# Stillinger–Weber structural energies from angular sums

## 1. Potential and conventions

Take classical atoms of one kind, at rest, at zero temperature and pressure. Energies are counted from separated atoms. Of two structures, the one with the lower energy per atom is called stable.

The total energy is a sum of site energies,

$$E_i=\frac12\sum_j\phi_2(r_{ij})+\lambda\varepsilon\sum_{j<k}g(r_{ij})\,g(r_{ik})\left(\cos\theta_{jik}+\tfrac13\right)^2. \tag{1}$$

- $j$ and $k$ run over the neighbours of atom $i$, meaning the atoms closer than a cutoff $r_c$.
- $\theta_{jik}$ is the angle at $i$ between the bonds to $j$ and $k$. Each unordered pair of bonds counts once.
- The factor $\tfrac12$ shares a bond between its two atoms.
- The pair function $\phi_2$ is smooth, takes its lowest value $-\varepsilon$ at $r_0<r_c$, and vanishes for $r\ge r_c$.
- The tetrahedrality $\lambda\ge0$ is dimensionless. The term it multiplies is non-negative and vanishes at $\cos\theta=-\tfrac13$.

The radial factor is

$$g(r)=\exp\left(-\frac{\ell}{r_c-r}\right)\quad(r<r_c),\qquad g(r)=0\quad(r\ge r_c),$$

with a length $\ell>0$. It falls monotonically to zero at $r_c$. Define

$$g_0=g(r_0),\qquad u=\frac{g(r)}{g_0},\qquad \Lambda=\lambda g_0^2 .$$

Stretching a bond from $r_0$ to $r_c$ takes $u$ from 1 to 0.

Five ideal structures are compared: diamond, an isolated flat honeycomb sheet, simple cubic (sc), body-centred cubic (bcc) and face-centred cubic (fcc). Each has one free variable, the nearest-neighbour distance $r$, taken in $r_0\le r<r_c$. Within each structure all atoms are equivalent, so $E_i$ is the energy per atom $E$.

**First-shell premise.** Restrict the sums in (1) to the $Z$ nearest neighbours. All bonds then have the same length, and the radial factors leave the angular sum:

$$E=\frac Z2\,\phi_2(r)+\lambda\varepsilon\,g(r)^2S,\qquad S=\sum_{j<k}\left(\cos\theta_{jk}+\tfrac13\right)^2. \tag{2}$$

Equation (2) coincides with (1) when the second-neighbour distance satisfies $r_2\ge r_c$. Otherwise it is a truncation, which Section 8 removes. In (2) compression below $r_0$ gains nothing, since $\phi_2$ cannot fall below $-\varepsilon$ and $g$ grows.

## 2. The angular sums

### Direct count

Let $\mathbf n_j$ be the unit vector along bond $j$, so that $\cos\theta_{jk}=\mathbf n_j\cdot\mathbf n_k$. The bond directions are:

- diamond: $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$, reversed on the other sublattice;
- honeycomb: three coplanar directions at equal angles;
- sc: the six $\langle100\rangle$ directions;
- bcc: the eight $\langle111\rangle$ directions;
- fcc: the twelve $\langle110\rangle$ directions.

Sort the $Z(Z-1)/2$ pairs by their cosine and add.

| Structure | $Z$ | Pairs (cosine) | $S$ | $r_2/r$ |
|---|---|---|---|---|
| diamond | 4 | $6\,(-\tfrac13)$ | $0$ | $\sqrt{8/3}$ |
| honeycomb | 3 | $3\,(-\tfrac12)$ | $\tfrac1{12}$ | $\sqrt3$ |
| sc | 6 | $12\,(0)$, $3\,(-1)$ | $\tfrac43+\tfrac43=\tfrac83$ | $\sqrt2$ |
| bcc | 8 | $12\,(\tfrac13)$, $12\,(-\tfrac13)$, $4\,(-1)$ | $\tfrac{16}3+0+\tfrac{16}9=\tfrac{64}9$ | $2/\sqrt3$ |
| fcc | 12 | $24\,(\tfrac12)$, $12\,(0)$, $24\,(-\tfrac12)$, $6\,(-1)$ | $\tfrac{50}3+\tfrac43+\tfrac23+\tfrac83=\tfrac{64}3$ | $\sqrt2$ |

### Moment form

Allow unequal bonds, with weights $u_j=g(r_{ij})/g_0$. The three-body part of (1) is $\Lambda\varepsilon T$, where

$$T=\sum_{j<k}u_ju_k\left(\mathbf n_j\cdot\mathbf n_k+\tfrac13\right)^2 .$$

Introduce the moments of the neighbour shell,

$$U=\sum_ju_j,\qquad W=\sum_ju_j^2,\qquad \mathbf D=\sum_ju_j\mathbf n_j,\qquad Q=\sum_ju_j\,\mathbf n_j\mathbf n_j^{\mathsf T}.$$

The matrix $Q$ is symmetric with trace $U$. Its traceless part $P=Q-\tfrac U3\mathbb 1$ obeys $\operatorname{tr}Q^2=\tfrac13U^2+\operatorname{tr}P^2$, and $\operatorname{tr}P^2\ge0$.

Sum over all ordered pairs, including $j=k$, and expand the square:

$$\sum_{j,k}u_ju_k\left(\mathbf n_j\cdot\mathbf n_k+\tfrac13\right)^2=\operatorname{tr}Q^2+\tfrac23|\mathbf D|^2+\tfrac19U^2 .$$

The terms $j=k$ contribute $\tfrac{16}9W$. Subtract them and halve:

$$T=\tfrac29U^2-\tfrac89W+\tfrac13|\mathbf D|^2+\tfrac12\operatorname{tr}P^2. \tag{3}$$

For unit weights $U=W=Z$ and $T=S$, so

$$S=\tfrac29Z(Z-4)+\tfrac13|\mathbf D|^2+\tfrac12\operatorname{tr}P^2 .$$

Each of the four cubic shells is invariant under twofold rotations about the cube axes and a threefold rotation about $[111]$. The twofold rotations force $\mathbf D$ and the off-diagonal elements of $Q$ to vanish. The threefold rotation makes the diagonal elements equal, so $P=0$. Hence

$$S=\tfrac29\,Z(Z-4)\qquad\text{(diamond, sc, bcc, fcc)}. \tag{4}$$

For $Z=4,6,8,12$ this gives $0,\tfrac83,\tfrac{64}9,\tfrac{64}3$, as counted.

For the honeycomb, $\mathbf D=0$ and $P=\operatorname{diag}(\tfrac12,\tfrac12,-1)$, so $S=-\tfrac23+\tfrac34=\tfrac1{12}$.

## 3. General statement: the threshold in λ

Diamond has $S=0$. By (2) its minimum lies at $r_0$, with

$$E_{\rm dia}=-2\varepsilon\qquad\text{for every }\lambda .$$

The honeycomb has $E\ge-\tfrac32\varepsilon$, so it lies above diamond for every $\lambda\ge0$.

The other three structures have $Z>4$ and $S>0$. At a given $r$, the inequality $E>-2\varepsilon$ rearranges to $\lambda>L_Z(r)$, with

$$L_Z(r)=\frac{-2\varepsilon-\tfrac Z2\phi_2(r)}{\varepsilon\,g(r)^2S}.$$

Diamond is stable against the relaxed competitor if and only if this holds at every $r$, that is, if

$$\lambda>\lambda_c(Z)=\max_{r}L_Z(r). \tag{5}$$

The maximum exists because $L_Z$ is continuous and tends to $-\infty$ as $r\to r_c$. Diamond is the lowest of the five structures when $\lambda$ exceeds the largest of $\lambda_c(6)$, $\lambda_c(8)$ and $\lambda_c(12)$.

Freezing the bonds at $r_0$ and using (4) gives

$$\lambda_0(Z)=L_Z(r_0)=\frac{Z-4}{2g_0^2S}=\frac{9}{4Zg_0^2}. \tag{6}$$

At $r_0$ the numerator of $L_Z$ is positive and stationary, while the denominator decreases with $r$. So $L_Z$ rises there, and $\lambda_c>\lambda_0$. Frozen bonds underestimate the threshold.

## 4. The smallest model, in closed form

Keep one central atom and its first shell: five sites for diamond, nine for bcc. Count half of each bond and the angles at the centre. One variable remains, the common weight $u$.

Choose for $\phi_2$ the polynomial of lowest degree in $u$ that vanishes at $u=0$ and has the minimum $-\varepsilon$ at $u=1$:

$$\phi_2=\varepsilon\,(u^2-2u). \tag{7}$$

Choose also $r_c\le2r_0/\sqrt3$. The smallest ratio $r_2/r$ in the table of Section 2 is $2/\sqrt3$, so $r_2\ge r_c$ for all five structures when $r\ge r_0$. The energy of the central atom is then the energy per atom of the infinite structure, with no truncation.

Equation (2) becomes a parabola,

$$\frac E\varepsilon=\left(\frac Z2+\Lambda S\right)u^2-Zu ,$$

with its minimum at

$$u_*=\frac{Z}{Z+2\Lambda S},\qquad E_*=-\frac Z2\,\varepsilon\,u_* . \tag{8}$$

Since $0<u_*\le1$, the minimum lies in the allowed range. Inverting $g(r)$ with $\ell=-(r_c-r_0)\ln g_0$ gives the bond length,

$$r_*=r_c-(r_c-r_0)\,\frac{\ln g_0}{\ln(g_0u_*)}. \tag{9}$$

The angular term stretches the bonds, and it reduces the binding energy by the factor $u_*$.

### Diamond against bcc

For $Z=8$ and $S=\tfrac{64}9$,

$$u_*=\frac1{1+\tfrac{16}9\Lambda},\qquad E_{\rm bcc}-E_{\rm dia}=2\varepsilon\,\frac{16\Lambda-9}{16\Lambda+9}.$$

The difference changes sign at

$$\Lambda_c=\frac9{16},\qquad \lambda_c=\frac{9}{16\,g_0^2}. \tag{10}$$

At the crossing, bcc has $u_*=\tfrac12$. Its pair energy is $-3\varepsilon$ and its three-body energy is $+\varepsilon$. With bonds frozen at $r_0$ the two parts would be $-4\varepsilon$ and $+4\varepsilon$.

### All cubic structures

Insert (4) into (8) and take the reciprocal:

$$-\frac{\varepsilon}{E_*}=\frac{8\Lambda}9+\frac2Z\left(1-\frac{16\Lambda}9\right). \tag{11}$$

The coordination number enters through one term, whose sign is that of $9-16\Lambda$.

- For $\Lambda<\tfrac9{16}$ the order of increasing energy is fcc, bcc, sc, diamond.
- For $\Lambda=\tfrac9{16}$ all four have $E_*=-2\varepsilon$, with $u_*=4/Z$.
- For $\Lambda>\tfrac9{16}$ the order is diamond, sc, bcc, fcc.

The threshold (10) is therefore common to sc, bcc and fcc. It exceeds the frozen-bond value (6) by the factor $Z/4$, which is 2 for bcc.

Inserting (4) into (8) gives each cubic structure a relaxed energy $E_*/\varepsilon$ that depends on $\Lambda$ alone, plotted here for the pair function (7). The sc, bcc and fcc curves start from $-Z/2$ at $\Lambda=0$ and rise, while diamond stays at $-2$. All four meet at $\Lambda=\tfrac9{16}$, where their order reverses and diamond becomes the lowest.

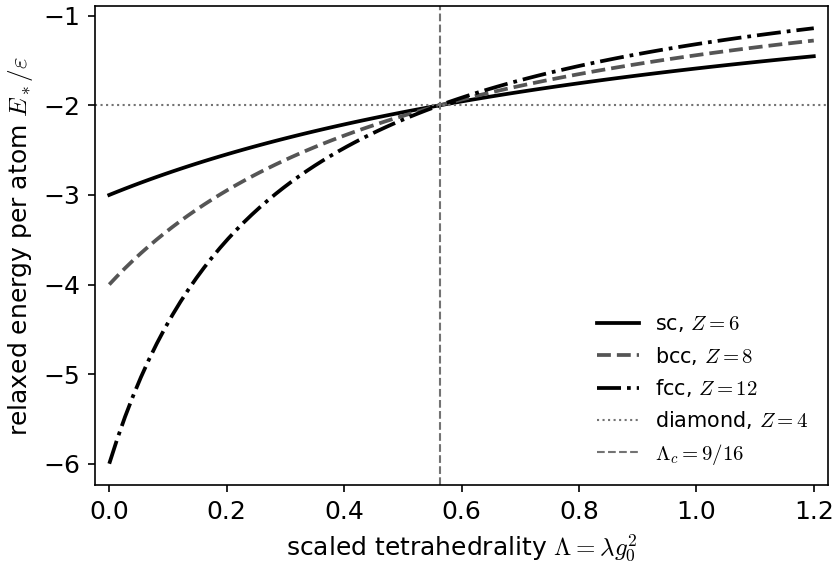

## 5. The same threshold for arbitrary configurations

Keep the pair function (7) and the cutoff $r_c\le2r_0/\sqrt3$, but allow any number of neighbours at any distances and angles. Equation (1) reads

$$\frac{E_i}\varepsilon=\tfrac12W-U+\Lambda T .$$

Split $\Lambda T=\tfrac9{16}T+(\Lambda-\tfrac9{16})T$ and use (3) in the first part. That part contains $-\tfrac12W$, which cancels the pair repulsion. Complete the square in $U$:

$$\frac{E_i}\varepsilon=-2+\tfrac18(U-4)^2+\tfrac3{16}|\mathbf D|^2+\tfrac9{32}\operatorname{tr}P^2+\left(\Lambda-\tfrac9{16}\right)T. \tag{12}$$

For $\Lambda\ge\tfrac9{16}$ every term after $-2$ is non-negative. No atom in any configuration then has an energy below $-2\varepsilon$, and diamond attains this value. For $\Lambda<\tfrac9{16}$, bcc lies below diamond by Section 4.

**Result.** In the model (7) with $r_c\le2r_0/\sqrt3$, diamond is a ground state among all configurations if and only if $\lambda\ge9/(16g_0^2)$.

At $\Lambda=\tfrac9{16}$, any shell with $U=4$, $\mathbf D=0$ and $P=0$ attains the bound. A cubic shell meets these conditions at $u=4/Z$, which accounts for the fourfold crossing in (11).

For $\Lambda>\tfrac9{16}$, attaining the bound requires $T=0$, so all bond angles are tetrahedral. Then

$$0\le\Big|\sum_j\mathbf n_j\Big|^2=Z-\tfrac13Z(Z-1)=\tfrac13Z(4-Z),$$

and $Z\le4$. With $T=0$, the energy $-2\varepsilon$ needs four bonds of length $r_0$. Any network of such ideal tetrahedra with no further atom inside $r_c$ ties with diamond.

## 6. Numbers: a scan of the tetrahedrality

Take a model tetrahedral semiconductor with the assumed parameters $\varepsilon$ = 2 eV, $g_0$ = 0.17 and $r_c/r_0$ = 1.15. This cutoff is below $2/\sqrt3$ = 1.155, as Section 4 requires. Scan $\lambda$ from 15 to 25. Diamond stays at $E_{\rm dia}$ = −4 eV, and bcc follows from (8) and (9).

| $\lambda$ | $\Lambda$ | $u_*$ | $r_*/r_0$ | $E_{\rm bcc}/\varepsilon$ | $E_{\rm bcc}-E_{\rm dia}$ (eV) |
|---|---|---|---|---|---|
| 15 | 0.433 | 0.565 | 1.037 | -2.259 | -0.518 |
| 17 | 0.491 | 0.534 | 1.039 | -2.135 | -0.270 |
| 19 | 0.549 | 0.506 | 1.042 | -2.024 | -0.048 |
| 21 | 0.607 | 0.481 | 1.044 | -1.924 | 0.152 |
| 23 | 0.665 | 0.458 | 1.046 | -1.833 | 0.333 |
| 25 | 0.723 | 0.438 | 1.048 | -1.751 | 0.498 |

Equation (10) puts the model's crossing at $\lambda_c$ = 19.46, between the third and fourth rows. The frozen-bond value for bcc is $\lambda_0$ = 9.73. It lies below the whole scan, so frozen bonds would show no crossing in this range.

## 7. Comparison with a general pair function

Because $g$ is monotonic, any pair function can be written inside the cutoff as a function of $u$. Define its departure $\delta$ from the smallest model by

$$\phi_2=\varepsilon\left[u^2-2u+\delta(u)\right].$$

Insert this into $L_Z$, with (4) and the identity

$$Zu-\tfrac12Zu^2-2=\tfrac18Z(Z-4)u^2-\tfrac18(Zu-4)^2 .$$

The result is

$$g_0^2L_Z=\frac9{16}-\frac{9\,(Zu-4)^2}{16\,Z(Z-4)\,u^2}-\frac{9\,\delta(u)}{4\,(Z-4)\,u^2}. \tag{13}$$

For $\delta=0$ the maximum is $\tfrac9{16}$ at $u=4/Z$, so the general rule (5) reproduces (10). For other $\delta$, evaluating (13) at $u=4/Z$ gives a lower bound,

$$\lambda_c(Z)\ge\lambda_b(Z)=\frac1{g_0^2}\left[\frac9{16}-\frac{9Z^2\,\delta(4/Z)}{64\,(Z-4)}\right]. \tag{14}$$

If $\delta>0$ at the maximum of $L_Z$, equation (13) also gives $\lambda_c<9/(16g_0^2)$.

### The Stillinger–Weber pair function

With a length unit $\sigma$, put $x=r/\sigma$, $r_c=a\sigma$, $\ell=\gamma\sigma$, and

$$\phi_2=\varepsilon A\left(Bx^{-4}-1\right)\exp\left(-\frac1{a-x}\right)\qquad(x<a). \tag{15}$$

Assume $a$ = 1.8, $\gamma$ = 1.2 and a minimum at $x_0=r_0/\sigma=2^{1/6}$. With $d=a-x_0$, the conditions $\phi_2'(r_0)=0$ and $\phi_2(r_0)=-\varepsilon$ give

$$B=\frac{x_0^4}{1+4d^2/x_0},\qquad A=\frac{e^{1/d}}{1-Bx_0^{-4}} .$$

Numerically, $A$ = 7.050 and $B$ = 0.6022. The radial factor at the minimum is $g_0=e^{-\gamma/d}$ = 0.1701, within 1 percent of the value in Section 6. The reference threshold is $9/(16g_0^2)$ = 19.43.

Maximising $L_Z$ numerically gives the first-shell thresholds of this second model. The last three columns refer to the position of the maximum.

| Structure | $\lambda_0$, eq. (6) | $\lambda_b$, eq. (14) | $\lambda_c$, eq. (5) | $r/\sigma$ | $\delta$ | $r_2/\sigma$ |
|---|---|---|---|---|---|---|
| sc | 12.95 | 17.31 | 17.60 | 1.230 | 0.020 | 1.739 |
| bcc | 9.72 | 17.18 | 17.29 | 1.302 | 0.029 | 1.503 |
| fcc | 6.48 | 17.94 | 17.94 | 1.384 | 0.017 | 1.957 |

- In all three rows $\delta>0$, so each threshold lies below the reference value.
- The closed-form bound $\lambda_b$ is within 3 percent of $\lambda_c$ in each row.
- The common crossing splits into three. Under the first-shell premise, fcc has the largest threshold.
- For sc and bcc, $r_2/\sigma<a$. For these two, equation (2) omits neighbours that (1) includes.

## 8. Restoring the second shell

For $r\ge r_0$, the second shells of diamond and the honeycomb lie at or beyond $\sqrt{8/3}\,r_0$. So do the third shells of sc, bcc and fcc, which lie at $\sqrt3\,r$, $\sqrt{8/3}\,r$ and $\sqrt3\,r$. In the second model this distance is 1.833 $\sigma$, outside the cutoff. Diamond therefore keeps $E=-2\varepsilon$, and two shells give the whole of (1) for the cubic competitors.

The second shell has $Z_2=12$ atoms along $\langle110\rangle$ for sc, and $Z_2=6$ atoms along $\langle100\rangle$ for bcc and fcc. Both shells have cubic symmetry, so $\mathbf D=0$ and $P=0$ still hold. Write $g_1=g(r)$ and $g_2=g(r_2)$. Then $g_0U=Zg_1+Z_2g_2$ and $g_0^2W=Zg_1^2+Z_2g_2^2$, and (3) gives

$$E=\frac Z2\phi_2(r)+\frac{Z_2}2\phi_2(r_2)+\lambda\varepsilon\left[Sg_1^2+\tfrac49ZZ_2\,g_1g_2+S_2g_2^2\right], \tag{16}$$

with $S_2=\tfrac29Z_2(Z_2-4)$. For bcc the bracket is $\tfrac{64}9g_1^2+\tfrac{64}3g_1g_2+\tfrac83g_2^2$.

The energy is still linear in $\lambda$, so the argument of Section 3 carries over. The numerator of $L_Z$ gains $-\tfrac12Z_2\phi_2(r_2)$, and the bracket of (16) replaces $g^2S$ in the denominator.

Minimising (2) and (16) over $r$ for bcc, with the pair function (15), gives the following scan. Diamond has $E/\varepsilon=-2$ in every row.

| $\lambda$ | $r/\sigma$, one shell | $E/\varepsilon$, one shell | $r/\sigma$, two shells | $E/\varepsilon$, two shells |
|---|---|---|---|---|
| 15 | 1.285 | -2.142 | 1.309 | -2.261 |
| 17 | 1.300 | -2.017 | 1.321 | -2.109 |
| 19 | 1.313 | -1.907 | 1.332 | -1.981 |
| 21 | 1.324 | -1.809 | 1.341 | -1.870 |
| 23 | 1.335 | -1.723 | 1.350 | -1.774 |
| 25 | 1.344 | -1.645 | 1.357 | -1.690 |

Both energy columns cross $-2$ between the second and third rows. The second shell moves the bcc threshold from 17.29 to 18.68. At the new crossing it contributes -0.426 $\varepsilon$ of pair energy and 0.334 $\varepsilon$ of three-body energy, a net lowering of bcc.

The two-shell thresholds of sc and fcc are 17.60 and 17.94. Each agrees with its first-shell value to better than one part in $10^4$. The largest threshold now belongs to bcc, with two consequences for the model (15):

- For $\lambda$ between 17.94 and 18.68, bcc is the lowest of the five structures.
- For $\lambda$ above 18.68, diamond is the lowest of the five.

For a general pair function, the right side of (12) gains $\tfrac12\sum_j\delta(u_j)$. The bound $E_i\ge-2\varepsilon$ at $\Lambda\ge\tfrac9{16}$ thus extends to every pair function with $\delta\ge0$ at all distances. The function (15) does not meet this condition: $\delta$ = -0.021 at the second shell of bcc at the crossing. Its thresholds hold under the premises used to find them, namely five ideal structures, uniform dilation with $r_0\le r<r_c$, and zero temperature and pressure.